Dear colleague,

The one-electron spectral function is positive semidefinite and carries unit weight per spin orbital, whatever the strength of the interaction. You can prove both statements from the following premises.

I take $M$ orthonormal spin orbitals $\phi_p$ with fermion operators obeying $\{c_p,c_q^\dagger\}=\delta_{pq}$. The Hamiltonian $H$ is Hermitian, independent of time and conserves the electron number. The temperature is zero, and $|\Psi\rangle$ is a normalised ground state of $N$ electrons, $0<N<M$, with energy $E_0$. I set $\hbar=1$, so that $\omega$ is an energy, and write $\mathbf 1$ for the unit matrix.

With $c_p(\tau)=e^{iH\tau}c_pe^{-iH\tau}$ and the step function $\Theta$, the retarded (upper signs) and advanced (lower signs) Green's functions are

$$G^{R/A}_{pq}(\tau)=\mp i\,\Theta(\pm\tau)\,\langle\Psi|\{c_p(\tau),c_q^\dagger\}|\Psi\rangle .$$

Their Fourier transforms are $\int d\tau\,e^{i\omega\tau-\eta|\tau|}\,G^{R/A}(\tau)$ with $\eta\to0^+$, and the spectral function is the matrix

$$A(\omega)=\frac{i}{2\pi}\left[G^R(\omega)-G^A(\omega)\right].$$

## Problem 1. Positivity

Express $A$ through the eigenstates of $H$, and show that it is Hermitian and positive semidefinite.

**Solution.** Let $|r\rangle$ and $|a\rangle$ be complete orthonormal sets of eigenstates with $N-1$ and $N+1$ electrons. Define the Dyson amplitudes and pole energies for removal and addition by

$$(f_r)_p=\langle r|c_p|\Psi\rangle,\qquad \omega_r=E_0-E_r,$$

$$(f_a)_p=\langle\Psi|c_p|a\rangle,\qquad \omega_a=E_a-E_0 .$$

Each $f$ is a column of $M$ numbers, and I let $k$ run over both kinds. Insert the states $|a\rangle$ into $c_p(\tau)c_q^\dagger$ and the states $|r\rangle$ into $c_q^\dagger c_p(\tau)$. Both terms take the same form:

$$\langle\Psi|\{c_p(\tau),c_q^\dagger\}|\Psi\rangle=\sum_k (f_k)_p\,(f_k)_q^*\,e^{-i\omega_k\tau}.\tag{1}$$

Since $-i\int_0^\infty e^{ix\tau-\eta\tau}d\tau=1/(x+i\eta)$, and the advanced integral is its complex conjugate, you find $G^{R/A}(\omega)=G(\omega\pm i\eta)$ with the Lehmann representation

$$G(z)=\sum_k\frac{f_kf_k^\dagger}{z-\omega_k}.\tag{2}$$

With $x=\omega-\omega_k$, each pole enters $A$ through

$$\frac{i}{2\pi}\left[\frac1{x+i\eta}-\frac1{x-i\eta}\right]=\frac{\eta/\pi}{x^2+\eta^2},$$

a positive Lorentzian of unit area that tends to $\delta(x)$. Therefore

$$A(\omega)=\sum_k f_kf_k^\dagger\,\delta(\omega-\omega_k).\tag{3}$$

Every matrix $f_kf_k^\dagger$ is Hermitian, and for any column $v$

$$v^\dagger A(\omega)\,v=\sum_k|v^\dagger f_k|^2\,\delta(\omega-\omega_k)\ge0 .$$

Whichever orbital and energy window you choose, the weight in that window is non-negative.

## Problem 2. The sum rule and the tail

Find the integral of $A$ and the behaviour of $G(z)$ at large $|z|$.

**Solution.** By (3), the integral is $\sum_kf_kf_k^\dagger$. This is the right side of (1) at $\tau=0$, where the anticommutator on the left is $\delta_{pq}$. Hence

$$\int_{-\infty}^{\infty}A(\omega)\,d\omega=\sum_rf_rf_r^\dagger+\sum_af_af_a^\dagger=\mathbf 1.\tag{4}$$

The removal and addition amplitudes together resolve the identity. The Hamiltonian sets the positions and weights of the poles, but it has dropped out of the total.

Now multiply (2) by $z$ and subtract (4):

$$zG(z)-\mathbf 1=\sum_kf_kf_k^\dagger\,\frac{\omega_k}{z-\omega_k}.$$

Because $M$ is finite, $\Omega=\max_k|\omega_k|$ is finite. For a unit column $v$ the numbers $|v^\dagger f_k|^2$ are non-negative and add to 1, so for $|z|>\Omega$

$$\left|v^\dagger\left[zG(z)-\mathbf 1\right]v\right|\le\frac{\Omega}{|z|-\Omega}.$$

The bound vanishes as $|z|\to\infty$ for every complex $v$. Thus $zG(z)\to\mathbf 1$: the Green's function falls off as $\mathbf 1/z$.

## Problem 3. Bounds on weights and occupations

Show that the pole strength $Z_k=f_k^\dagger f_k$, the squared norm of a Dyson amplitude, is at most 1. Then bound the natural occupations, which are the eigenvalues of the density matrix $\gamma_{pq}=\langle\Psi|c_q^\dagger c_p|\Psi\rangle$.

**Solution.** Multiply (4) by $f_k^\dagger$ from the left and by $f_k$ from the right, and separate the term that contains $f_k$ alone:

$$Z_k=Z_k^2+\sum_{l\ne k}|f_l^\dagger f_k|^2\ge Z_k^2 .$$

It follows that $0\le Z_k\le1$. A non-zero amplitude has $Z_k=1$ if it is orthogonal to all the others, and $Z_k<1$ otherwise.

Inserting the states $|r\rangle$ into $\gamma$, and then using (4), gives

$$\gamma=\sum_rf_rf_r^\dagger,\qquad \mathbf 1-\gamma=\sum_af_af_a^\dagger .$$

For a normalised eigenvector $v$ of $\gamma$ with eigenvalue $n$, these read

$$n=\sum_r|v^\dagger f_r|^2\ge0,\qquad 1-n=\sum_a|v^\dagger f_a|^2\ge0 .$$

So $0\le n\le1$. The occupation of a natural spin orbital is its total removal weight, and the rest of its unit weight lies in the addition spectrum. Taking traces gives $\sum_rZ_r=N$ and $\sum_aZ_a=M-N$.

## Problem 4. A basis with overlap

Restate these results for $M$ linearly independent functions $\chi_\mu=\sum_p\phi_pB_{p\mu}$, whose overlap matrix is $S=B^\dagger B$.

**Solution.** You must distinguish two matrices. The operator $b_\mu^\dagger=\sum_pB_{p\mu}c_p^\dagger$ creates an electron in $\chi_\mu$ and obeys $\{b_\mu,b_\nu^\dagger\}=S_{\mu\nu}$. The spectral function built from these operators is the matrix of projections, $\bar A=B^\dagger AB$. The matrix of expansion coefficients, $\tilde A$, is defined instead by

$$\sum_{pq}|\phi_p\rangle A_{pq}\langle\phi_q|=\sum_{\mu\nu}|\chi_\mu\rangle\tilde A_{\mu\nu}\langle\chi_\nu| .$$

With $X=B^{-1}$ this gives $\tilde A=XAX^\dagger$. Likewise $\tilde G=XGX^\dagger$, the Dyson coefficients are $\tilde f_k=Xf_k$, and the coefficient density matrix is $P=X\gamma X^\dagger$.

Both $\bar A$ and $\tilde A$ are Hermitian and positive semidefinite, since their quadratic forms are those of $A$ evaluated on $Bv$ and $X^\dagger v$. Because $XX^\dagger=S^{-1}$, the sum rule and the tail become

$$\int\bar A\,d\omega=S,\qquad \int\tilde A\,d\omega=\sum_k\tilde f_k\tilde f_k^\dagger=S^{-1},\qquad z\tilde G(z)\to S^{-1}.\tag{5}$$

For the strengths and occupations, $f_k=B\tilde f_k$ and $X^\dagger S=B$ give

$$Z_k=\tilde f_k^\dagger S\tilde f_k,\qquad PS=B^{-1}\gamma B.\tag{6}$$

The bounds of Problem 3 therefore apply to the norm taken with $S$ and to the eigenvalues of $PS$, which is similar to $\gamma$.

## Problem 5. A correlated model of H₂

Take two real, normalised 1s functions $\chi_1,\chi_2$, one on each proton, with overlap $s$. Choose $B=S^{1/2}$ for each spin $\sigma$, which defines the symmetrically orthogonalised orbitals $\phi_1,\phi_2$. In these orbitals I assume the model Hamiltonian

$$H=-t\sum_\sigma\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\right)+U\sum_{j=1}^2\hat n_{j\uparrow}\hat n_{j\downarrow}-\frac U2\hat N,$$

with hopping $t>0$ and repulsion $U>0$. Here $\hat n_{j\sigma}=c_{j\sigma}^\dagger c_{j\sigma}$, and $\hat N$ is their sum; the last term fixes the zero of $\omega$. Find the poles and their strengths for $N=2$.

**Solution.** The hopping term is diagonal in the bonding and antibonding orbitals

$$g=\frac{\phi_1+\phi_2}{\sqrt2}=\frac{\chi_1+\chi_2}{\sqrt{2(1+s)}},\qquad u=\frac{\phi_1-\phi_2}{\sqrt2}=\frac{\chi_1-\chi_2}{\sqrt{2(1-s)}},$$

with eigenvalues $-t$ and $+t$. In the doubly occupied configurations $|g^2\rangle$ and $|u^2\rangle$, the Hamiltonian is

$$\begin{pmatrix}-U/2-2t&U/2\\U/2&-U/2+2t\end{pmatrix}.$$

With $D=\sqrt{4t^2+U^2/4}$, its lower eigenvalue is $E_0=-U/2-D$, and the eigenvector is

$$|\Psi\rangle=\sqrt{w_+}\,|g^2\rangle-\sqrt{w_-}\,|u^2\rangle,\qquad w_\pm=\frac12\left(1\pm\frac{2t}{D}\right).$$

The other two-electron states are a triplet at $-U$ and an odd singlet at 0. Since $D>U/2$, the state $|\Psi\rangle$ is the non-degenerate ground state.

The one-electron states $g$ and $u$ have energies $-U/2-t$ and $-U/2+t$. Three electrons on two sites doubly occupy one site, so their interaction energy is $U$. The states $g^2u$ and $gu^2$ thus also have energies $-U/2-t$ and $-U/2+t$.

Fix one spin direction. Removal from $g$ or $u$ acts on the component of $|\Psi\rangle$ in which that orbital is full, and addition acts on the component in which it is empty. Each operation yields a single eigenstate, so $A$ is diagonal in $g,u$, with elements

$$A_g=w_+\,\delta(\omega+D-t)+w_-\,\delta(\omega-D-t),$$

$$A_u=w_-\,\delta(\omega+D+t)+w_+\,\delta(\omega-D+t).$$

In each line the first term is removal and the second is addition. Both lines integrate to $w_++w_-=1$, as (4) requires, and the occupations are $n_g=w_+$ and $n_u=w_-$.

The plot below shows the accumulated weight $\int_{-\infty}^{\omega}A_g(\omega')\,d\omega'$ for an assumed hopping $t$ = 6 eV and three values of $U$. Each curve steps up by $w_+$ at the removal pole and by $w_-$ at the addition pole, so the plateau between them is the occupation $n_g$. A stronger repulsion moves the poles apart and lowers the plateau, but you see that every curve ends at 1 and, as positivity requires, never falls.

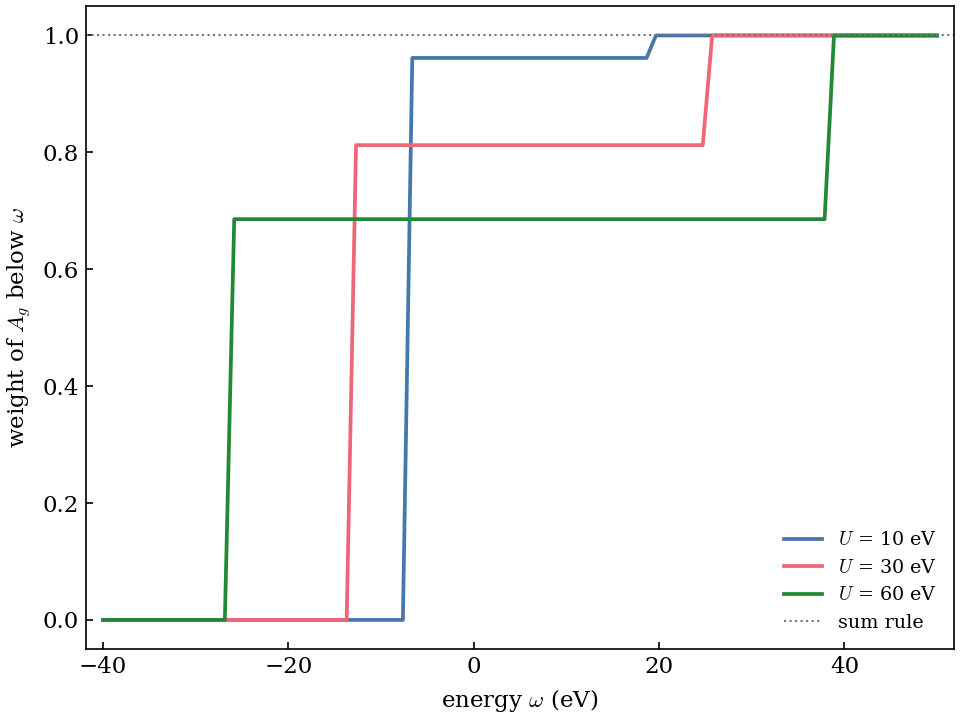

## Problem 6. The sum rule in the 1s basis

For the overlap $s$ = 0.66 and the assumed parameters $t$ = 6 eV and $U$ = 10 eV, evaluate $\tilde A$ for one spin direction. Verify the sum rule and the bounds.

**Solution.** The coefficients of $g$ and $u$ in the 1s functions give

$$\tilde A=\frac{A_g}{2(1+s)}\begin{pmatrix}1&1\\1&1\end{pmatrix}+\frac{A_u}{2(1-s)}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.$$

The model has $D$ = 13 eV and these four poles:

| Process | $\omega_k$ (eV) | $Z_k$ | Weight in $\tilde A_{11}$ | Weight in $\tilde A_{12}$ |
|---|---|---|---|---|
| Removal from $u$ | -19.0 | 0.0385 | 0.0566 | -0.0566 |
| Removal from $g$ | -7.0 | 0.9615 | 0.2896 | 0.2896 |
| Addition to $u$ | 7.0 | 0.9615 | 1.4140 | -1.4140 |
| Addition to $g$ | 19.0 | 0.0385 | 0.0116 | 0.0116 |
| Sum | | 2 | 1.7718 | -1.1694 |

The negative off-diagonal weights are consistent with positivity, because each pole contributes a matrix with one positive and one zero eigenvalue. Adding the four matrices gives

$$\int\tilde A\,d\omega=\frac1{1-s^2}\begin{pmatrix}1&-s\\-s&1\end{pmatrix}=S^{-1},$$

in agreement with (5) and independently of $t$ and $U$. Accordingly $z\tilde G_{11}(z)$ tends to 1.77.

For addition to $u$, the squared 1s coefficients add to $w_+/(1-s)$ = 2.83, which exceeds 1. The coefficient column is an eigenvector of $S$ with eigenvalue $1-s$, so the norm (6) gives you the strength $Z=w_+$ = 0.962, within the bound.

The two removal poles make up $P$. Its eigenvalues are $w_+/(1+s)$ = 0.579 and $w_-/(1-s)$ = 0.113, whose sum falls short of the one electron of this spin. Since $P$ and $S$ share their eigenvectors, multiplication by $S$ supplies the factors $1+s$ and $1-s$. The eigenvalues of $PS$, the natural occupations of the model, are therefore $n_g$ = 0.9615 and $n_u$ = 0.0385. Both lie between 0 and 1, and they add to one electron per spin.